APPENDIX. DIRECTION MEMORY IN MULTIPLE-ATTEMPT EMISSION FROM A THIN SILICIDE

1. The result and its premises

A hot hole in a thin silicide film on p-type silicon meets the Schottky barrier, fails to cross it, returns from the outer surface and tries again. Let P be the escape probability at an encounter and g the probability that a hole that has failed survives to its next encounter. An inelastic collision removes the hole, so a surviving hole keeps its energy. The first encounter is taken as certain. Escape at encounter number n + 1 requires n failures and n survivals, and the total escape probability is

Y₀ = P Σₙ [g(1 − P)]ⁿ = P / [1 − g(1 − P)], n = 0, 1, 2, …   (A1)

The assumption examined here is that the direction of the hole is randomised after each failure. The other premises stay in force: planar surfaces, energy conserved between encounters, and a single number g for every return trip.

2. Where the assumption enters

Take an isotropic parabolic hole band in which the kinetic energy at the Fermi level is W. A hole with excitation energy E has kinetic energy W + E. Let φ be the barrier height, measured from the Fermi level, and let μ be the magnitude of the cosine between the velocity and the interface normal. With equal effective masses on both sides and conserved parallel momentum, the hole can enter the silicon if its normal kinetic energy exceeds W + φ:

(W + E) μ² > W + φ.

This defines an escape cone μ > μc, with μc² = (W + φ)/(W + E). Transmission is set to one inside the cone and to zero outside it. A randomised direction is taken to arrive at the barrier with the cosine-law density 2μ on 0 < μ < 1, and the first encounter has the same density. Then, for E > φ,

P = ∫ 2μ dμ from μc to 1 = 1 − μc² = (E − φ)/(W + E).   (A2)

In this picture, failure carries information: a hole that has failed has μ < μc. If its direction is drawn afresh, the next attempt again succeeds with probability P. If μ is kept, the next attempt succeeds with probability zero, because neither the energy nor the cone has changed. The randomisation assumption therefore enters (A1) in every term with n ≥ 1, where it supplies the same factor P after a failure as before it. The term n = 0 does not depend on it.

3. Dropping the assumption

Let s be the probability that a surviving hole arrives at its next encounter with μ unchanged. With probability 1 − s its direction has been randomised. Survival and retention are taken as independent, and both probabilities are the same for every trip.

After a failure, the hole may make k trips with its direction retained, each ending in certain failure, before a trip that randomises it. The probability that it survives to its next randomised encounter is

g′ = Σₖ (gs)ᵏ g(1 − s) = g(1 − s)/(1 − gs), k = 0, 1, 2, …   (A3)

At randomised encounters the escape probability is P, so the argument behind (A1) applies again with g′ in place of g:

Y_s = P / [1 − g′(1 − P)] = P(1 − gs) / [1 − g + g(1 − s)P].   (A4)

For s = 0 this is (A1). For s = 1 and g < 1 it gives Y_s = P: a hole that misses the cone once misses it at every later encounter, and the enhancement disappears.

To isolate the correction, write D = 1 − g(1 − P), so that Y₀ = P/D. The denominator in (A4) is D − gsP = D(1 − gsY₀), and hence

Y_s = Y₀ (1 − gs)/(1 − gsY₀).   (A5)

The fractional loss relative to the randomised result is

δ = 1 − Y_s/Y₀ = gs(1 − Y₀)/(1 − gsY₀).   (A6)

Expanding in s gives the first correction:

Y_s = Y₀ [1 − gs(1 − Y₀) + O(s²)].   (A7)

The correction is negative for 0 < g < 1, 0 < P < 1 and s > 0. Since 1 − Y₀ ≤ 1 − gsY₀, equation (A6) also gives the bound δ ≤ gs. The loss cannot exceed the probability that a failed hole both survives a trip and keeps its direction.

4. Memory and survival in a film

A straight round trip across a film of thickness d has length 2d/μ. Its mean under the cosine law is

∫ 2μ (2d/μ) dμ from 0 to 1 = 4d.

Every return trip is assigned this length. With inelastic mean free path L and elastic mean free path ℓ, both independent of energy, survival is

g = exp(−4d/L).   (A8)

Direction is retained if reflection is specular at the barrier, reflection is specular at the outer surface, and no elastic collision occurs on the way. Let r_b and r_o be the two specular probabilities. Any diffuse reflection or elastic collision is taken to restore the cosine law at the next encounter. Then

s = r_b r_o exp(−4d/ℓ).   (A9)

Substitution in (A7) gives the first fractional loss in terms of film parameters:

δ₁ = r_b r_o exp[−4d(1/L + 1/ℓ)] (1 − Y₀).   (A10)

5. Size for a 4 nm film at 6 µm

The film is a model of an IrSi layer on p-type silicon. Its thickness and the wavelength are given; the following parameters are assumed, so the results belong to the model and are not measured properties of IrSi.

Barrier height φ: 0.15 eV
Kinetic energy at the Fermi level W: 5 eV
Inelastic mean free path L: 100 nm
Elastic mean free path ℓ: 20 nm
Specular probability at the barrier r_b: 0.5
Specular probability at the outer surface r_o: 0.5

The photon energy is hν = 0.207 eV. Consider first a hole that receives all of it as excitation energy, E = hν. Equations (A2), (A8) and (A9) give

P = 0.0109
g = 0.852
s = 0.112

With randomised directions, (A1) gives Y₀ = 0.0692, an enhancement Y₀/P of 6.36 over a single attempt. The first correction is

δ₁ = gs(1 − Y₀) = 0.0891.

The loss is thus 8.91 percent to first order. The full expression (A6) gives 8.97 percent, and the enhancement falls to Y_s/P = 5.79. The two losses differ by the factor 1/(1 − gsY₀) = 1.007, which accounts for all higher orders in s.

The photoresponse contains holes of different energies. At zero temperature, with a constant density of states and an energy-independent excitation probability, E is uniformly distributed between 0 and hν. Holes with E ≤ φ contribute nothing. If each hole reaches the barrier once, the mean escape probability is

⟨Y⟩ = (1/hν) ∫ Y(E) dE from φ to hν.   (A11)

Since g and s do not depend on E, averaging (A7) gives the first fractional loss

⟨δ₁⟩ = gs [1 − ⟨Y₀²⟩/⟨Y₀⟩].   (A12)

For the model film, ⟨Y₀⟩ = 0.00972. Equation (A12) gives a loss of 9.13 percent, and averaging the full expression (A4) gives 9.17 percent. The averaged loss is larger than that of the most energetic holes, because (A6) decreases as Y₀ increases and the less energetic holes have smaller Y₀.

The surface parameters set the scale of the effect. For specular reflection at both surfaces, r_b = r_o = 1, elastic collisions alone limit the memory and s = 0.449. For E = hν, the first correction is then 35.6 percent and the full loss is 36.6 percent. For fully diffuse reflection at either surface, s = 0 and (A1) is recovered.

6. Consequence for an inferred mean free path

Equation (A4) has the form of (A1) with g replaced by g′. At fixed d and P, a yield therefore cannot separate memory from inelastic loss. If (A1) is used to interpret a yield that follows (A4), the survival probability obtained is g′, and (A8) converts it into an apparent inelastic mean free path

L′ = −4d/ln g′.   (A13)

From (A3), ln g′ = ln g − s(1 − g) + O(s²). With ln g = −4d/L, this gives

L′ = L [1 − s(1 − g)L/(4d) + O(s²)].   (A14)

In the model film g′ = 0.836, and the apparent length is L′ = 89.6 nm in place of the assumed L = 100 nm. The first-order expression gives 89.6 nm. Neglected direction memory is thus read as additional inelastic scattering.

7. Dependence on thickness

For fixed P between 0 and 1 and nonzero r_b r_o, the first correction (A10) vanishes in both thickness limits. As d → 0, survival becomes certain, Y₀ → 1 and the factor 1 − Y₀ vanishes. As d → ∞, the exponential vanishes because holes neither survive nor keep their direction.

Between these limits δ₁ has a maximum. Put x = 4d/L, so that g = exp(−x). Then

ln δ₁ = constant − x(1 + L/ℓ) + ln(1 − Y₀).

From 1 − Y₀ = (1 − g)(1 − P)/D,

d ln(1 − Y₀)/dx = g/(1 − g) − g(1 − P)/D = gP/[(1 − g)D] = gY₀/(1 − g).

The maximum therefore satisfies

gY₀/(1 − g) = 1 + L/ℓ.   (A15)

The left side decreases with thickness, since g and Y₀ both decrease and 1 − g increases. It runs from infinity to zero, so there is one solution. For E = hν and the parameters of Section 5, the maximum lies at d = 0.939 nm, where δ₁ is 15.4 percent. The 4 nm film lies on the thick side of this maximum, where further thickening reduces the correction to the randomised result.

With specular reflection at both surfaces, the full loss δ keeps rising as the film becomes thinner, while the first correction δ₁ passes through its maximum and falls. The curves show both losses against d for r_b = r_o = 1 and for r_b = r_o = 0.5, with E = hν = 0.207 eV, φ = 0.15 eV, W = 5 eV, L = 100 nm and ℓ = 20 nm held fixed. For the partly diffuse surfaces of the model film, δ and δ₁ stay much closer together, and both have a maximum.

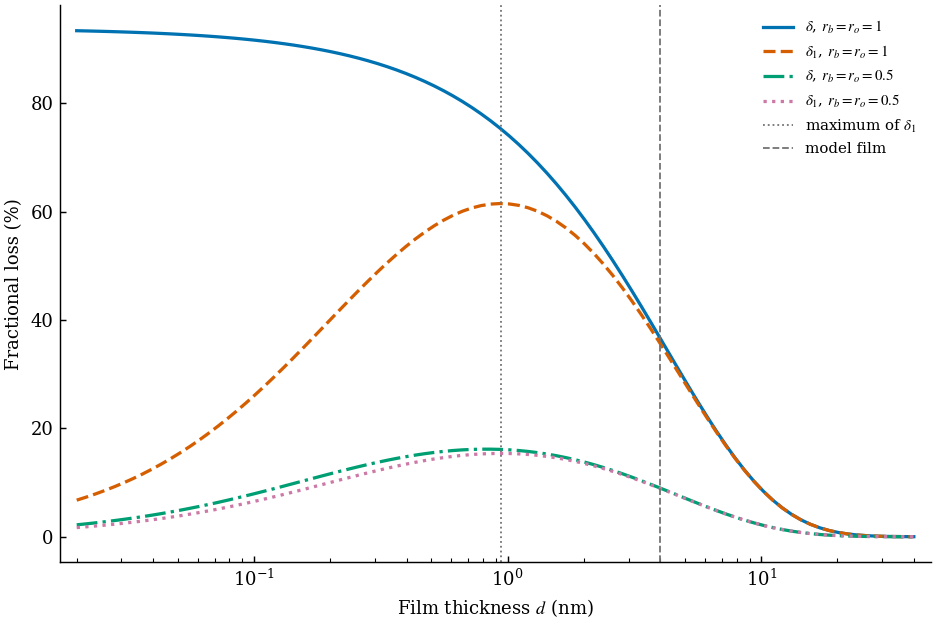

